# Slope of the Dirac form factor

## Premises and conventions

We set $\hbar=c=1$ and use the metric $(+,-,-,-)$. The electron has mass $m$ and charge $e$, with $\alpha=e^2/4\pi$. The Dirac matrices obey $\{\gamma^\mu,\gamma^\nu\}=2g^{\mu\nu}$, and we write $\sigma^{\mu\nu}=\tfrac{i}{2}[\gamma^\mu,\gamma^\nu]$ and $\hat a=\gamma^\mu a_\mu$. In Feynman gauge a vertex contributes $-ie\gamma^\mu$, an electron line $i(\hat p+m)/(p^2-m^2)$ and a photon line $-ig_{\nu\rho}/k^2$. Every propagator denominator carries an implicit $+i0$.

An electron of momentum $p$ absorbs a momentum $q$ and leaves with $p'=p+q$. Both electrons are on the mass shell:

$$p^2=p'^2=m^2,\qquad \hat p\,u(p)=m\,u(p),\qquad \bar u(p')\,\hat p'=m\,\bar u(p').$$

The sign $\doteq$ denotes equality between the spinors $\bar u(p')$ and $u(p)$. The sum of the one-particle-irreducible diagrams with these two electron legs and one photon leg is $-ie\Gamma^\mu$. Lorentz covariance, parity and current conservation allow two structures,

$$\Gamma^\mu\doteq F_1(q^2)\,\gamma^\mu+F_2(q^2)\,\frac{\Sigma^\mu}{2m},\qquad \Sigma^\mu=i\sigma^{\mu\nu}q_\nu . \tag{1}$$

The Dirac form factor is $F_1$ and the Pauli form factor is $F_2$. We seek the slope $F_1'(0)=dF_1/dq^2$ at $q^2=0$, under four premises.

1. The vertex is computed through order $\alpha$. Vacuum polarisation corrects the external photon line and is not part of $\Gamma^\mu$.

2. The internal photon is given a mass $\lambda>0$ as an infrared regulator, and a Pauli–Villars term of mass $\Lambda>\lambda$ is subtracted as an ultraviolet regulator:

$$\frac{1}{k^2}\;\longrightarrow\;\frac{1}{k^2-\lambda^2}-\frac{1}{k^2-\Lambda^2}. \tag{2}$$

3. Renormalisation is on shell. The electron propagator has its pole at the physical mass with unit residue, so the external legs need no further correction. A vertex counterterm $\delta_1\gamma^\mu$ is fixed by $F_1(0)=1$, which makes $e$ the physical charge. The limit $\Lambda\to\infty$ is taken after this subtraction.

4. The momentum transfer lies below the pair threshold, $q^2<4m^2$. The final expansion assumes $|q^2|\ll m^2$ and $\lambda\ll m$.

## The one-loop vertex

In the one-loop diagram the electron emits a photon of momentum $k$, meets the external vertex, and reabsorbs the photon. The internal electron momenta are $a=p-k$ and $a'=p'-k$. On the mass shell their denominators are $k^2-2p\cdot k$ and $k^2-2p'\cdot k$. The two internal vertices and three propagators supply the factor $(-ie)^2\,i^2\,(-i)=-ie^2$. The correction to $\gamma^\mu$ is therefore

$$\delta\Gamma^\mu=-ie^2\int\frac{d^4k}{(2\pi)^4}\left[\frac{N^\mu}{(k^2-2p\cdot k)(k^2-2p'\cdot k)(k^2-\lambda^2)}-(\lambda\to\Lambda)\right], \tag{3}$$

$$N^\mu=\gamma^\nu(\hat a'+m)\gamma^\mu(\hat a+m)\gamma_\nu .$$

Each term in the bracket falls as $k^{-4}$ at large $k$, and their difference falls as $k^{-6}$. The regulated integral converges, so we may shift its variable and use the Dirac algebra of four dimensions.

### Combining the denominators

Feynman's formula for three factors reads

$$\frac{1}{d_1d_2d_3}=2\int_T\frac{dx\,dy}{(xd_1+yd_2+zd_3)^3},\qquad z=1-x-y,$$

where $T$ is the triangle $x,y,z\ge0$. With the denominators in the order of (3),

$$xd_1+yd_2+zd_3=k^2-2k\cdot(xp+yp')-z\lambda^2=\ell^2-\Delta,$$

where $\ell=k-xp-yp'$ and $\Delta=(xp+yp')^2+z\lambda^2$. Since $2p\cdot p'=2m^2-q^2$,

$$\Delta=(x+y)^2m^2-xy\,q^2+z\lambda^2 . \tag{4}$$

Because $xy\le(x+y)^2/4$, premise 4 and $\lambda>0$ make $\Delta$ positive on the whole triangle. We write $\Delta_\Lambda$ for the same expression with $\Lambda$ in place of $\lambda$.

### Reducing the numerator

The anticommutation relation gives the contraction identities

$$\gamma^\nu\gamma^\mu\gamma_\nu=-2\gamma^\mu,\qquad \gamma^\nu\gamma^\rho\gamma^\mu\gamma_\nu=4g^{\rho\mu},\qquad \gamma^\nu\gamma^\rho\gamma^\mu\gamma^\sigma\gamma_\nu=-2\gamma^\sigma\gamma^\mu\gamma^\rho .$$

Applied to the terms with two, one and no powers of $m$, they yield

$$N^\mu=-2\,\hat a\,\gamma^\mu\hat a'+4m\,(a+a')^\mu-2m^2\gamma^\mu .$$

In terms of the shifted momentum, $a=A-\ell$ and $a'=A'-\ell$, with

$$A=zp'-(1-x)\,q,\qquad A'=zp+(1-y)\,q .$$

The denominator depends on $\ell$ through $\ell^2$. Terms odd in $\ell$ thus integrate to zero, and $\ell^\rho\ell^\sigma$ may be replaced by $g^{\rho\sigma}\ell^2/4$. The quadratic term becomes

$$-2\,\hat\ell\gamma^\mu\hat\ell\;\to\;-\tfrac12\,\ell^2\,\gamma^\rho\gamma^\mu\gamma_\rho=\ell^2\gamma^\mu .$$

Hence $N^\mu\to\ell^2\gamma^\mu+N_0^\mu$, where

$$N_0^\mu=-2\hat A\gamma^\mu\hat A'+4m(A+A')^\mu-2m^2\gamma^\mu .$$

In the first term $\hat p'$ stands next to $\bar u(p')$ and $\hat p$ stands next to $u(p)$, so each may be replaced by $m$:

$$\hat A\gamma^\mu\hat A'\doteq\big[zm-(1-x)\hat q\big]\,\gamma^\mu\,\big[zm+(1-y)\hat q\big].$$

From $\gamma^\mu\gamma^\nu=g^{\mu\nu}-i\sigma^{\mu\nu}$ we have $\gamma^\mu\hat q=q^\mu-\Sigma^\mu$ and $\hat q\gamma^\mu=q^\mu+\Sigma^\mu$. The Dirac equation gives $\hat q\doteq0$, and so $\hat q\gamma^\mu\hat q=2q^\mu\hat q-q^2\gamma^\mu\doteq-q^2\gamma^\mu$. Multiplying out, and using $2-x-y=1+z$, we find

$$\hat A\gamma^\mu\hat A'\doteq\big[z^2m^2+(1-x)(1-y)q^2\big]\gamma^\mu+zm\big[(x-y)q^\mu-(1+z)\Sigma^\mu\big].$$

For the second term of $N_0^\mu$ we use the Gordon identity $(p+p')^\mu\doteq2m\gamma^\mu-\Sigma^\mu$:

$$(A+A')^\mu=z(p+p')^\mu+(x-y)q^\mu\doteq2zm\gamma^\mu-z\Sigma^\mu+(x-y)q^\mu .$$

Collecting the three structures gives

$$N_0^\mu\doteq-2\big[(1-4z+z^2)m^2+(1-x)(1-y)q^2\big]\gamma^\mu-2mz(1-z)\Sigma^\mu+2m(2-z)(x-y)q^\mu . \tag{5}$$

The last term is odd under $x\leftrightarrow y$, while $\Delta$, $\Delta_\Lambda$ and $T$ are symmetric. It integrates to zero, which leaves the form (1).

### The momentum integrals

Since $\Delta>0$, the contour of $\ell^0$ can be rotated to the imaginary axis without crossing a pole. Let $s$ be the squared Euclidean momentum. The unit sphere in four dimensions has area $2\pi^2$, so

$$\int\frac{d^4\ell}{(2\pi)^4}\,f(\ell^2)=\frac{i}{16\pi^2}\int_0^\infty s\,ds\,f(-s).$$

The two integrals required are

$$\int\frac{d^4\ell}{(2\pi)^4}\frac{1}{(\ell^2-\Delta)^3}=-\frac{i}{16\pi^2}\int_0^\infty\frac{s\,ds}{(s+\Delta)^3}=-\frac{i}{16\pi^2}\,\frac{1}{2\Delta},$$

$$\int\frac{d^4\ell}{(2\pi)^4}\left[\frac{\ell^2}{(\ell^2-\Delta)^3}-\frac{\ell^2}{(\ell^2-\Delta_\Lambda)^3}\right]=\frac{i}{16\pi^2}\ln\frac{\Delta_\Lambda}{\Delta}.$$

The second follows because the integral of $s^2/(s+\Delta)^3$ up to a large value $s_0$ is $\ln(s_0/\Delta)-\tfrac32$, plus terms that vanish as $s_0\to\infty$. Both $s_0$ and the constant cancel in the difference.

The common prefactor is $(-ie^2)\cdot2\cdot i/16\pi^2=\alpha/2\pi$. Thus

$$\delta\Gamma^\mu\doteq\frac{\alpha}{2\pi}\int_T dx\,dy\left[\gamma^\mu\ln\frac{\Delta_\Lambda}{\Delta}-\frac{N_0^\mu}{2}\left(\frac1\Delta-\frac1{\Delta_\Lambda}\right)\right].$$

The function $1/\Delta_\Lambda$ is bounded by $1/\Delta$ and tends to zero for every $z>0$ as $\Lambda\to\infty$. By dominated convergence its contribution vanishes in that limit. With (5), the coefficient of $\gamma^\mu$ is then

$$\delta F_1(q^2)=\frac{\alpha}{2\pi}\int_T dx\,dy\left[\ln\frac{\Delta_\Lambda}{\Delta}+\frac{(1-4z+z^2)m^2+(1-x)(1-y)q^2}{\Delta}\right]. \tag{6}$$

## On-shell subtraction

With the counterterm, $F_1=1+\delta F_1+\delta_1$. Premise 3 requires $\delta_1=-\delta F_1(0)$, so that

$$F_1(q^2)=1+\delta F_1(q^2)-\delta F_1(0).$$

The regulator mass enters this difference through $\ln[\Delta_\Lambda(q^2)/\Delta_\Lambda(0)]$. This logarithm lies between $0$ and $\ln(1-q^2/4m^2)$, and it tends to zero for every $z>0$ as $\Lambda\to\infty$. Its integral therefore vanishes in the limit, and the subtracted form factor is ultraviolet finite.

To map the triangle onto the unit square, put $x=w\tau$ and $y=w(1-\tau)$. Then $z=1-w$ and $dx\,dy=w\,dw\,d\tau$. Define the dimensionless quantities

$$t=\frac{q^2}{m^2},\qquad \kappa=\frac{\lambda}{m},\qquad D=w^2+(1-w)\kappa^2,\qquad \xi=\frac{w^2\tau(1-\tau)}{D}.$$

Equation (4) becomes $\Delta=m^2D\,(1-t\xi)$. The two polynomials in (6) become

$$B=1-4z+z^2=w^2+2w-2,\qquad C=(1-x)(1-y)=1-w+w^2\tau(1-\tau).$$

The subtracted fraction is

$$\frac{B+tC}{D(1-t\xi)}-\frac{B}{D}=\frac{t\,(C+B\xi)}{D(1-t\xi)},$$

and the renormalised form factor is

$$F_1=1+\frac{\alpha}{2\pi}\int_0^1w\,dw\int_0^1d\tau\left[-\ln(1-t\xi)+\frac{t\,(C+B\xi)}{D\,(1-t\xi)}\right]. \tag{7}$$

## Expansion in the momentum transfer

Since $w^2\le D$, we have $0\le\xi\le\tfrac14$. For $|t|<4$ the integrand of (7) can therefore be expanded in a uniformly convergent power series:

$$F_1=1+\frac{\alpha}{2\pi}\sum_{j\ge1}c_jt^j,\qquad c_j=\int_0^1w\,dw\int_0^1d\tau\left[\frac{\xi^j}{j}+\frac{(C+B\xi)\,\xi^{j-1}}{D}\right]. \tag{8}$$

We introduce the integrals

$$J_j=\int_0^1\frac{w^j\,dw}{D},\qquad K_j=\int_0^1\frac{w^j\,dw}{D^2}.$$

On the unit square $|B|\le2$ and $0\le C\le1$, so $|C+B\xi|\le\tfrac32$. It follows that $|c_j|\le4^{-j}\left(\tfrac12+6J_1\right)$. Summing the geometric series bounds everything beyond the linear term:

$$\Big|\sum_{j\ge2}c_jt^j\Big|\le\frac{(1+12J_1)\,t^2}{8\,(4-|t|)}. \tag{9}$$

The slope is $F_1'(0)=\alpha c_1/2\pi m^2$. In $c_1$ the $\tau$ integral is elementary, because $\int_0^1\tau(1-\tau)\,d\tau=\tfrac16$. The logarithm contributes $w^3/6D$, the term in $C$ contributes $(w-w^2+w^3/6)/D$, and the term in $B$ contributes $w^3(w^2+2w-2)/6D^2$. Their sum integrates to

$$c_1=J_1-J_2+\tfrac13J_3-\tfrac13K_3+\tfrac13K_4+\tfrac16K_5 . \tag{10}$$

No expansion in the photon mass has been made up to this point.

## The limit of small photon mass

At $\kappa=0$ the integrands of $J_1$ and $K_3$ both reduce to $1/w$, so these two integrals diverge at $w=0$. The other four stay finite. One estimate controls the remainders of all six. For $\kappa\le1$,

$$D-\tfrac12(w^2+\kappa^2)=\tfrac12(w-\kappa)^2+w\kappa(1-\kappa)\ge0,$$

and therefore

$$\kappa^2J_0\le2\kappa^2\int_0^\infty\frac{dw}{w^2+\kappa^2}=\pi\kappa . \tag{11}$$

**The finite integrals.** Write $w^2/D=1-\theta$, where $\theta=(1-w)\kappa^2/D$ lies between $0$ and $1$. By (11) the integral of $\theta$ over $w$ is at most $\pi\kappa$. Likewise $w^4/D^2=(1-\theta)^2$ differs from $1$ by at most $2\theta$. Replacing $w^2/D$ and $w^4/D^2$ by $1$ thus costs an error of order $\kappa$:

$$J_2=1+O(\kappa),\qquad J_3=\tfrac12+O(\kappa),\qquad K_4=1+O(\kappa),\qquad K_5=\tfrac12+O(\kappa).$$

**The integral $J_1$.** The derivative of $D$ is $D'=2w-\kappa^2$, so $w=\tfrac12(D'+\kappa^2)$. The end values are $D(0)=\kappa^2$ and $D(1)=1$. With $L=\ln(1/\kappa)=\ln(m/\lambda)$,

$$J_1=\tfrac12\big[\ln D\big]_0^1+\tfrac12\kappa^2J_0=L+O(\kappa).$$

**The integral $K_3$.** Make the same replacement for one factor of $w$ and integrate by parts:

$$K_3=\frac12\int_0^1\frac{w^2D'}{D^2}\,dw+\tfrac12\kappa^2K_2=-\frac12\left[\frac{w^2}{D}\right]_0^1+J_1+\tfrac12\kappa^2K_2 .$$

The boundary term equals $-\tfrac12$. Since $w^2\le D$ we have $K_2\le J_0$, and (11) makes the last term of order $\kappa$. Hence

$$K_3=L-\tfrac12+O(\kappa).$$

Inserting the six values in (10) gives

$$c_1=L-1+\tfrac16-\tfrac13\left(L-\tfrac12\right)+\tfrac13+\tfrac1{12}+O(\kappa)=\tfrac23\left(L-\tfrac38\right)+O(\kappa).$$

By (9) and $J_1=L+O(\kappa)$, the higher terms of the series (8) are of order $t^2L$. Through order $\alpha$, for $|q^2|\ll m^2$ and $\lambda\ll m$, we have obtained

$$\boxed{\,F_1(q^2)=1+\frac{\alpha}{3\pi}\,\frac{q^2}{m^2}\left[\ln\frac m\lambda-\frac38+O\!\left(\frac\lambda m\right)+O\!\left(\frac{q^2}{m^2}\ln\frac m\lambda\right)\right]} \tag{12}$$

The subtraction has removed $\Lambda$, but the slope still diverges logarithmically as $\lambda\to0$.

The constant $-\tfrac38$ belongs to the photon-mass regulator (2). If we instead set $D=w^2$ and cut the $w$ integral off below at $\kappa$, then $K_3$ equals $L$ while the other five limits are unchanged. The constant in the bracket then becomes $-\tfrac58$. A value of the slope must therefore be quoted together with its infrared regulator.

## Mean square radius and contact interaction

A static source transfers no energy, so $q^2=-\mathbf q^2$. A spherical charge distribution $f(r)$, normalised to one and with a finite second moment, has the form factor

$$\int d^3r\,f(r)\,e^{-i\mathbf q\cdot\mathbf r}=\int d^3r\,f(r)\,\frac{\sin|\mathbf q|r}{|\mathbf q|r}=1-\frac{\mathbf q^2}{6}\langle r^2\rangle+\dots$$

Comparison with $F_1=1-\mathbf q^2F_1'(0)+\dots$ defines the mean square radius associated with the Dirac form factor. Dropping the term of order $\lambda/m$ in (12), we get

$$\boxed{\,\langle r^2\rangle=6F_1'(0)=\frac{2\alpha}{\pi m^2}\left[\ln\frac m\lambda-\frac38\right]} \tag{13}$$

This quantity is positive for $\lambda\ll m$ and grows without bound as $\lambda\to0$. It is a radius at a specified value of the infrared regulator.

Now let the source be a fixed point nucleus of charge number $Z$. The potential energy of the electron is $V=-Z\alpha/r$, with Fourier transform $\tilde V=-4\pi Z\alpha/\mathbf q^2$. At leading order in the electron velocity, $\bar u(p')\gamma^0u(p)$ reduces to the overlap of the two-component spinors, apart from normalisation. The $F_1$ term of (1) then acts as a spin-independent potential with transform $\tilde V F_1(-\mathbf q^2)$. In the term linear in $\mathbf q^2$ the Coulomb denominator cancels:

$$\delta\tilde V=-\frac{4\pi Z\alpha}{\mathbf q^2}\,\big[-\mathbf q^2F_1'(0)\big]=4\pi Z\alpha\,F_1'(0).$$

A constant in momentum space is a delta function in position space, so the slope produces a repulsive contact interaction,

$$\delta V(\mathbf r)=4\pi Z\alpha\,F_1'(0)\,\delta^3(\mathbf r)=\frac{2\pi}{3}\,Z\alpha\,\langle r^2\rangle\,\delta^3(\mathbf r). \tag{14}$$

We define a contact model of a hydrogen-like ion by taking (14) as a first-order perturbation of the Schrödinger–Coulomb states. The model consists of this $F_1$ term alone, without $F_2$ or vacuum polarisation. A state of principal quantum number $n$ has $\langle\mathbf p^2\rangle=(Z\alpha m/n)^2$ and binding energy $(Z\alpha/n)^2m/2$. We adopt the premises

$$Z\alpha\ll1,\qquad (Z\alpha/n)^2\,m\ll\lambda\ll m .$$

The first places the momenta of the bound electron well below $m$. The second makes its departure from the mass shell, $|p^2-m^2|\sim(Z\alpha m/n)^2$, small compared with the term $2p\cdot k\sim m\lambda$ in the denominators of (3) at photon momenta of order $\lambda$.

The expectation value of (14) is proportional to $|\psi(0)|^2$. This density vanishes for nonzero orbital angular momentum and equals $(Z\alpha m)^3/\pi n^3$ for an $ns$ state. Consequently

$$\Delta E_{ns}=\frac{2\pi}{3}\,Z\alpha\,\langle r^2\rangle\,|\psi_{ns}(0)|^2=\frac{4\alpha\,(Z\alpha)^4\,m}{3\pi n^3}\left[\ln\frac m\lambda-\frac38\right]. \tag{15}$$

## Numerical illustration: the 2s state of Li²⁺

Take $Z$ = 3 and $n$ = 2, with an assumed regulator ratio $\kappa=\lambda/m$ = 0.01. The results below are those of the contact model at this assumed value. In ordinary units, $1/m$ in (13) is the reduced Compton wavelength $\hbar/mc$ = 386 fm, and $m$ in (15) is the rest energy $mc^2$ = 511 keV.

The regulator energy is $\lambda c^2$ = 5.11 keV, and the binding energy is 30.6 eV. The small parameters of the model are $Z\alpha$ = 0.0219 and $(Z\alpha/n)^2/\kappa$ = 0.0120, in addition to $\kappa$ itself. Equations (13) and (15) give the following values.

| Quantity | Value |
|---|---|
| $\ln(m/\lambda)-3/8$ | 4.230 |
| $m^2F_1'(0)$ | 0.00328 |
| $\langle r^2\rangle^{1/2}$ | 54.1 fm |
| Density of the $2s$ state at the nucleus | 7250 nm⁻³ |
| $\Delta E_{2s}$ | 0.192 meV |
| $\Delta E_{2s}/h$ | 46.5 GHz |

Both expansions leading to (12) can be checked at these parameters. Numerical integration of (10), with no expansion in $\kappa$, gives $\tfrac32c_1$ = 4.247, which exceeds the bracket in the table by 0.40 per cent. At the momentum transfer $|t|=(Z\alpha/n)^2$ = 1.20 × 10⁻⁴, the bound (9) limits the higher powers of $t$ to a fraction 7.5 × 10⁻⁵ of the linear term.

The unexpanded slope $\tfrac32c_1$ merges with the straight line $\ln(m/\lambda)-\tfrac38$ at small photon mass, but bends above it and stays positive as $\lambda$ approaches $m$. The figure shows both against $\kappa$ on a logarithmic axis, as values of $F_1'(0)$ in units of $\alpha/3\pi m^2$, with the assumed $\kappa$ = 0.01 marked. The line $\ln(m/\lambda)-\tfrac58$, obtained by cutting off the $w$ integral instead, runs $\tfrac14$ below the first, so the difference between the two regulators persists however small $\kappa$ becomes.

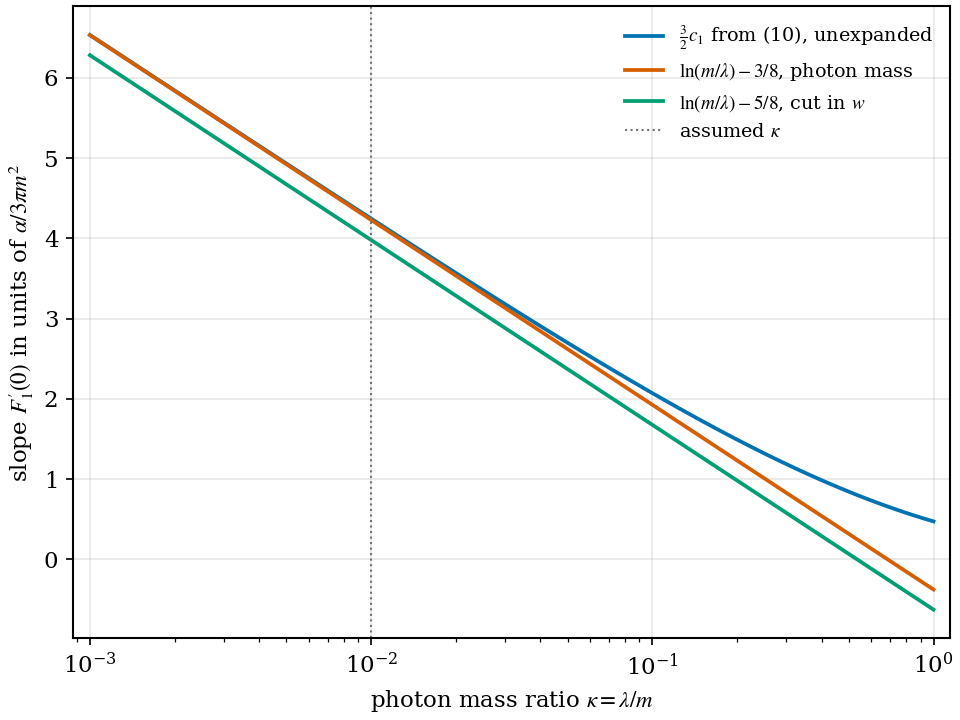

The $2p$ state has no density at the nucleus, so the contact interaction raises $2s$ relative to $2p$ by 46.5 GHz in this model. By (15), doubling $\lambda$ lowers that contribution by $4\alpha(Z\alpha)^4mc^2\ln2/3\pi n^3$, which corresponds to 7.62 GHz: the shift carries the same logarithmic infrared dependence as the mean square radius (13).